\section*{Knudsen cell: dropping the thin-orifice assumption}

\subsection*{1. The result and its premises}

A cell at temperature $T$ holds a vapour of atoms of mass $m$ at pressure $P$. Its circular orifice has radius $a$ and area $A=\pi a^2$. A small target sits on the axis and faces the orifice, at distance $L$ from the \emph{outer} face of the lid. Flux means atoms per unit area and time. The state is steady. Premises:
\begin{itemize}
\item[(i)] Atoms enter the orifice from the cell with the Maxwell distribution of an ideal gas at $P$ and $T$, uniformly over the opening.
\item[(ii)] Atoms do not collide with each other in the orifice or in the beam, and none return from outside.
\item[(iii)] The target is far away: $a\ll L$.
\item[(iv)] The orifice is thin: the lid has zero thickness.
\end{itemize}

Let the radiance $B$ be the number of atoms per unit time, solid angle and area normal to their direction of flight. By (i) it is the same for all outward directions:
\begin{equation}
B=\frac{P}{k_BT}\left(\frac{m}{2\pi k_BT}\right)^{3/2}\int_0^\infty v^3 e^{-mv^2/2k_BT}\,\mathrm{d}v=\frac{Z}{\pi},
\qquad
Z=\frac{P}{\sqrt{2\pi mk_BT}} .
\label{eq:B}
\end{equation}
Integrating $B\cos\theta$ over a hemisphere shows that $Z$ is the flux into the opening. Emission with a radiance independent of direction is called cosine-law emission.

By (ii), $B$ is constant along a straight line of flight. The flux on the target is therefore a sum over its lines of sight, at angle $\theta$ to the axis:
\begin{equation}
J=\int B\cos\theta\,\mathrm{d}\Omega=\pi\int B\,\mathrm{d}(\sin^2\theta).
\label{eq:sight}
\end{equation}
The rim of a coaxial disc of radius $a$ at distance $y$ is seen at
\begin{equation}
\sin^2\theta=g(y)\equiv\frac{a^2}{a^2+y^2}.
\label{eq:g}
\end{equation}
With $B=Z/\pi$ across the whole opening, $J=Zg(L)$. Premise (iii) reduces this to
\begin{equation}
J_0=\frac{Za^2}{L^2}=\frac{PA}{\pi L^2\sqrt{2\pi mk_BT}},
\label{eq:J0}
\end{equation}
with a leading relative correction $-a^2/L^2$.

\subsection*{2. Where thinness enters}

Premise (iv) was used once, in putting $B=Z/\pi$ across the whole opening. That step needs each line of sight through the opening to reach the vapour in the cell. In a lid of finite thickness some lines end on the wall of the bore. Replace (iv) by:
\begin{itemize}
\item[(iv$'$)] The orifice is a cylindrical bore of radius $a$ and length $\ell\ll L$. Its wall re-emits each atom at the point of impact, by the cosine law.
\end{itemize}
Premise (i) now applies at the inner opening. The ratio $\ell/a$ is left free.

Measure position $x$ along the bore from the inner opening, in units of the diameter:
\begin{equation}
\xi=\frac{x}{2a},\qquad 0\le\xi\le\lambda\equiv\frac{\ell}{2a}.
\end{equation}
Write the flux striking the wall as $Z\nu(\xi)$. By (iv$'$) the wall has radiance $Z\nu(\xi)/\pi$.

The target sees a central disc, the inner opening at distance $L+\ell$, with full radiance. Around it lies a ring of wall, whose element at $\xi$ has axial distance $L+\ell-2a\xi$. Equation~\eqref{eq:sight} becomes
\begin{equation}
\frac{J}{Z}=g(L+\ell)+\int_0^\lambda \nu(\xi)\,w(\xi)\,\mathrm{d}\xi,
\qquad
w(\xi)=\frac{\mathrm{d}}{\mathrm{d}\xi}\,g(L+\ell-2a\xi)>0 .
\label{eq:Jwall}
\end{equation}
The one unknown is $\nu$.

\subsection*{3. Particle balance on the wall}

\paragraph{Exchange between surfaces.} An element $\mathrm{d}S_1$ that emits a flux $Z$ by the cosine law sends to an element $\mathrm{d}S_2$, at distance $r$, the flow
\begin{equation}
Z\,\frac{\cos\theta_1\cos\theta_2}{\pi r^2}\,\mathrm{d}S_1\,\mathrm{d}S_2 ,
\label{eq:exchange}
\end{equation}
where $\theta_1$ and $\theta_2$ are the angles between the joining line and the two normals. The expression is symmetric in the two elements (reciprocity).

\paragraph{Disc to disc.} Take two cross-sections of the bore a distance $x$ apart. Their rims lie on a sphere of radius $R=\sqrt{a^2+x^2/4}$. Each line through both discs joins two spherical caps, each of area $S=2\pi R(R-x/2)$. On a sphere $\cos\theta_1=\cos\theta_2=r/2R$, so the fraction in \eqref{eq:exchange} is the constant $1/4\pi R^2$. The flow is $ZS^2/4\pi R^2=Z\pi(R-x/2)^2$. Dividing by $ZA$ gives the fraction of entering atoms that reach $\xi$ without touching the wall:
\begin{equation}
F(\xi)=\left(\sqrt{1+\xi^2}-\xi\right)^2 .
\label{eq:F}
\end{equation}

\paragraph{Disc to wall.} The wall ring between $\xi$ and $\xi+\mathrm{d}\xi$ has area $2\pi a\,\mathrm{d}x=4\pi a^2\,\mathrm{d}\xi$. It receives the flow $-ZAF'(\xi)\,\mathrm{d}\xi$ directly from the cell. The direct flux on it is thus $Zf(\xi)$, with
\begin{equation}
f(\xi)=-\frac{F'(\xi)}{4}=\frac{1+2\xi^2}{2\sqrt{1+\xi^2}}-\xi=\frac12-\xi+O(\xi^2).
\label{eq:f}
\end{equation}
By reciprocity, $f(\xi)$ is also the fraction of a ring's emission that crosses a given cross-section a distance $\xi$ away.

\paragraph{Wall to wall.} The fraction of a ring's emission that lands between distances $\xi$ and $\xi+\mathrm{d}\xi$ on one side is $K(\xi)\,\mathrm{d}\xi$, with
\begin{equation}
K(\xi)=-f'(\xi)=1-\frac{3\xi+2\xi^3}{2(1+\xi^2)^{3/2}} .
\label{eq:K}
\end{equation}
Since $4(1+\xi^2)^3-(3\xi+2\xi^3)^2=4+3\xi^2$, the kernel $K$ is positive. Hence $f$ decreases; it is positive because $F$ decreases.

Adding direct and re-emitted arrivals gives Clausing's equation:
\begin{equation}
\nu(\xi)=f(\xi)+\int_0^\lambda K(|\xi-\xi'|)\,\nu(\xi')\,\mathrm{d}\xi' .
\label{eq:clausing}
\end{equation}

\paragraph{Symmetry of the solution.} From $K=-f'$ and $f(0)=1/2$,
\begin{equation}
\int_0^\lambda K(|\xi-\xi'|)\,\mathrm{d}\xi'=1-f(\xi)-f(\lambda-\xi)\le 1-2f(\lambda)<1 .
\label{eq:rowsum}
\end{equation}
The integral operator is therefore a contraction. The solution is unique, and iteration from $f$ shows that $\nu\ge0$.

Now add \eqref{eq:clausing} to its mirror image, $\xi\to\lambda-\xi$. The sum $\nu(\xi)+\nu(\lambda-\xi)$ obeys the same equation with the source $f(\xi)+f(\lambda-\xi)$. By \eqref{eq:rowsum} the constant $1$ solves that equation, so by uniqueness
\begin{equation}
\nu(\xi)+\nu(\lambda-\xi)=1 .
\label{eq:sym}
\end{equation}
Write $\nu=\tfrac12+\delta$. Then $\delta$ is odd about the middle of the bore, and $|\delta|\le\tfrac12$. Averaged over its length, the wall has half the radiance of the cell, whatever the value of $\lambda$.

\subsection*{4. First correction on the axis}

Insert $\nu=\tfrac12+\delta$ in \eqref{eq:Jwall}. The constant part integrates at once:
\begin{equation}
\frac{J}{Z}=\frac{g(L)+g(L+\ell)}{2}+\int_{\lambda/2}^{\lambda}\delta(\xi)\,\bigl[w(\xi)-w(\lambda-\xi)\bigr]\,\mathrm{d}\xi .
\label{eq:split}
\end{equation}
The second derivative $g''(y)=2a^2(3y^2-a^2)/(a^2+y^2)^3$ is positive for $y>a/\sqrt3$. For $L>a/\sqrt3$, then, $w$ increases with $\xi$ and the square bracket is non-negative. Let $D=L+\ell/2$ be the distance from the target to the mid-plane of the lid. With $|\delta|\le\tfrac12$, the magnitude of the integral is at most $\tfrac12[g(L)-2g(D)+g(L+\ell)]$. Therefore
\begin{equation}
g(D)\le\frac{J}{Z}\le g(L)+g(L+\ell)-g(D).
\label{eq:bounds}
\end{equation}

Expand both bounds in $\ell/L$ and $a/L$. They agree at first order and differ at second:
\begin{equation}
\frac{J}{J_0}=1-\frac{\ell}{L}+\frac{c\,\ell^2-a^2}{L^2}+\dots,
\qquad \frac{3}{4}\le c\le\frac{9}{4} .
\label{eq:expand}
\end{equation}
The flux with its first correction is
\begin{equation}
J\simeq\frac{PA}{\pi L^2\sqrt{2\pi mk_BT}}\left(1-\frac{\ell}{L}\right).
\label{eq:result}
\end{equation}
It holds under (i)--(iii) and (iv$'$), for any ratio $\ell/a$.

The coefficient has two parts. Moving the fully radiant disc back from $L$ to $L+\ell$ costs $2\ell/L$. The wall fills the solid angle so vacated at half the radiance and returns $\ell/L$.

To first order $(1-\ell/L)/L^2=1/D^2$. The bore thus acts on its axis as a thin orifice in the mid-plane of the lid, and the sign of the correction depends on the origin of distance. It is negative for distances taken from the outer face, positive for distances from the inner face, and zero at first order for distances from the mid-plane.

\subsection*{5. The correction at fixed total flow}

A thin orifice passes $\dot N=ZA$ atoms per unit time, so \eqref{eq:J0} can also be written $J_0=\dot N/\pi L^2$. The two forms part company when (iv) is dropped.

Define the transmission probability $W$ by $\dot N=WZA$. Atoms leave either directly or after a last emission from the wall:
\begin{equation}
W=F(\lambda)+4\int_0^\lambda\nu(\xi)f(\lambda-\xi)\,\mathrm{d}\xi
=\frac{1+F(\lambda)}{2}+4\int_0^\lambda\delta(\xi)f(\lambda-\xi)\,\mathrm{d}\xi .
\label{eq:W}
\end{equation}

Take a short bore, $\lambda\ll1$. By \eqref{eq:clausing} and \eqref{eq:rowsum}, $\delta$ obeys Clausing's equation with the source $\tfrac12[f(\xi)-f(\lambda-\xi)]$. The integral term is of higher order, so $\delta=\lambda/2-\xi+O(\lambda^2)$. Since $\delta$ integrates to zero, $f(\lambda-\xi)$ in the last term of \eqref{eq:W} may be replaced by $f(\lambda-\xi)-f(\lambda/2)=\xi-\lambda/2+O(\lambda^2)$. That term is then $-\lambda^3/3$ to leading order. Also $\tfrac12[1+F(\lambda)]=1+\lambda^2-\lambda\sqrt{1+\lambda^2}$. Together,
\begin{equation}
W=1-\lambda+\lambda^2-\frac{5}{6}\lambda^3+O(\lambda^4).
\label{eq:Wseries}
\end{equation}
The total flow is corrected at order $\ell/2a$, the axial flux at order $\ell/L$.

The missing atoms come out of the oblique directions. View the orifice from far away at an angle $\psi$ to the axis. Lines of sight reach the cell through the overlap of two discs offset by $\ell\tan\psi$. To first order the remaining area is $2a\ell\tan\psi$, a fraction $(4/\pi)\lambda\tan\psi$ of the opening. It shows wall with $\nu=\tfrac12+O(\lambda)$. At fixed $\psi<\pi/2$ the flow per unit solid angle is
\begin{equation}
\frac{\mathrm{d}\dot N}{\mathrm{d}\Omega}=\frac{ZA}{\pi}\cos\psi\left[1-\frac{2}{\pi}\lambda\tan\psi+O(\lambda^2)\right].
\label{eq:angle}
\end{equation}
The first-order loss vanishes on the axis. Its integral over the hemisphere is $\lambda ZA$, in agreement with \eqref{eq:Wseries}.

If the total flow is the known quantity, the thin-orifice estimate of the axial flux is $J_N=\dot N/\pi L^2=WJ_0$. The correction to it is
\begin{equation}
\frac{J}{J_N}=\frac{1}{W}\,\frac{J}{J_0}\simeq1+\frac{\ell}{2a}-\frac{\ell}{L},
\label{eq:JN}
\end{equation}
where the last form needs $\lambda\ll1$.

\subsection*{6. Size for a Be dopant cell}

Take an orifice of diameter $2a=1$ mm, with $m=9.012$ amu, $T=1150$ K and $L=200$ mm. The pressure $P=0.001$ Pa and the lid thickness $\ell=0.2$ mm are assumed parameters, and the wall law (iv$'$) is assumed too. The figures below belong to this model cell. The relative corrections depend on $a$, $\ell$ and $L$ and are independent of $P$, $T$ and $m$.

Equations \eqref{eq:B} and \eqref{eq:J0} give
\begin{equation}
Z=2.59 \times 10^{15}\ \mathrm{cm^{-2}\,s^{-1}},
\qquad
J_0=1.62 \times 10^{10}\ \mathrm{cm^{-2}\,s^{-1}} .
\end{equation}
The first correction \eqref{eq:result} lowers the flux by $\ell/L=0.100\,\%$. It exceeds the finite-radius term $a^2/L^2=6.25 \times 10^{-6}$ by a factor of $160$. The bounds \eqref{eq:bounds}, which contain both effects to all orders, place the deficit $1-J/J_0$ between $0.10040\,\%$ and $0.10055\,\%$.

For the same lid $\lambda=0.20$, and the series \eqref{eq:Wseries} gives $W\simeq0.833$.

For longer bores, solve \eqref{eq:clausing} numerically. Divide the wall into $N$ equal rings, take $\nu=\nu_j$ on ring $j$, and integrate the equation over each ring. With $K=F''/4$ and the notation $F_q=F(|q|\lambda/N)$,
\begin{equation}
\sum_{j=0}^{N-1}\bigl(2F_{i-j}-F_{i-j+1}-F_{i-j-1}\bigr)\,\nu_j=F_i-F_{i+1},
\qquad i=0,\dots,N-1 .
\label{eq:rings}
\end{equation}
Inserting the $\nu_j$ in \eqref{eq:Jwall} and \eqref{eq:W} gives the last three columns of the table, for $N=30$. The second and third lid thicknesses are also assumed. For the longest bore, halving $N$ changes $W$ by $0.28\,\%$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\ell$ (mm) & $\lambda$ & $\ell/L$ (\%) & $1-J/J_0$ (\%) & $W$ & $J/J_N$ \\
\hline
$0.2$ & $0.2$ & $0.100$ & $0.100$ & $0.834$ & $1.20$ \\
$1$ & $1.0$ & $0.500$ & $0.498$ & $0.514$ & $1.93$ \\
$2$ & $2.0$ & $1.000$ & $0.989$ & $0.357$ & $2.77$ \\
\hline
\end{tabular}
\end{center}

In each row the first-order term $\ell/L$ matches the computed deficit to within one part in fifty, including the bore that is longer than it is wide. For the thinnest lid, the axial flux lies $0.10\,\%$ below the thin-orifice value computed from the pressure, but $20\,\%$ above the one computed from the total flow.

The excess $J/J_N-1$ over the estimate from the total flow is, to first order, $199$ times the deficit $1-J/J_0$ from the estimate based on the pressure. The plot shows both against $\ell$ for $2a=1$ mm and $L=200$ mm, with the first-order forms \eqref{eq:JN} and \eqref{eq:result} as lines, the numerical results of the table as points, and a tolerance of $1\,\%$ marked. The deficit follows $\ell/L$ for all three lids, while the excess falls below its first-order line once $\lambda$ is no longer small.

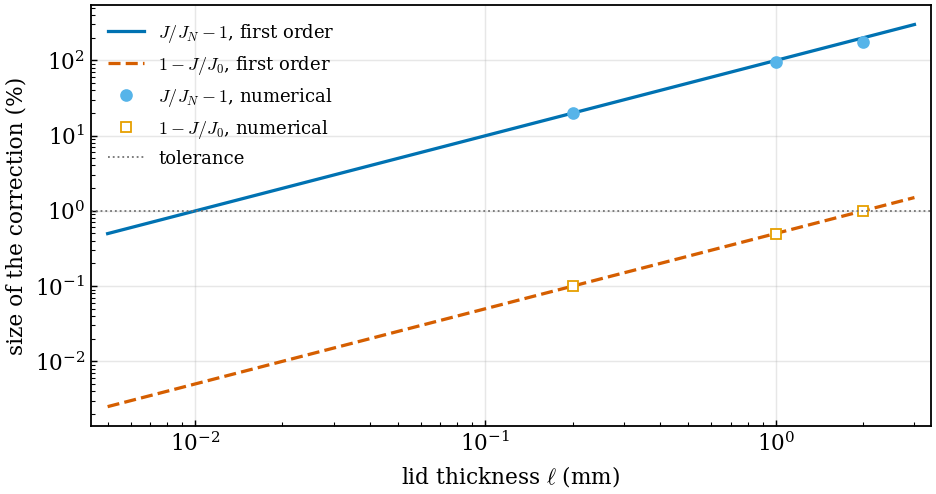

To keep the first-order correction below $1\,\%$ in this geometry, the estimate from the pressure requires $\ell<2.0$ mm. By \eqref{eq:JN}, the estimate from the total flow requires $\ell<0.010$ mm.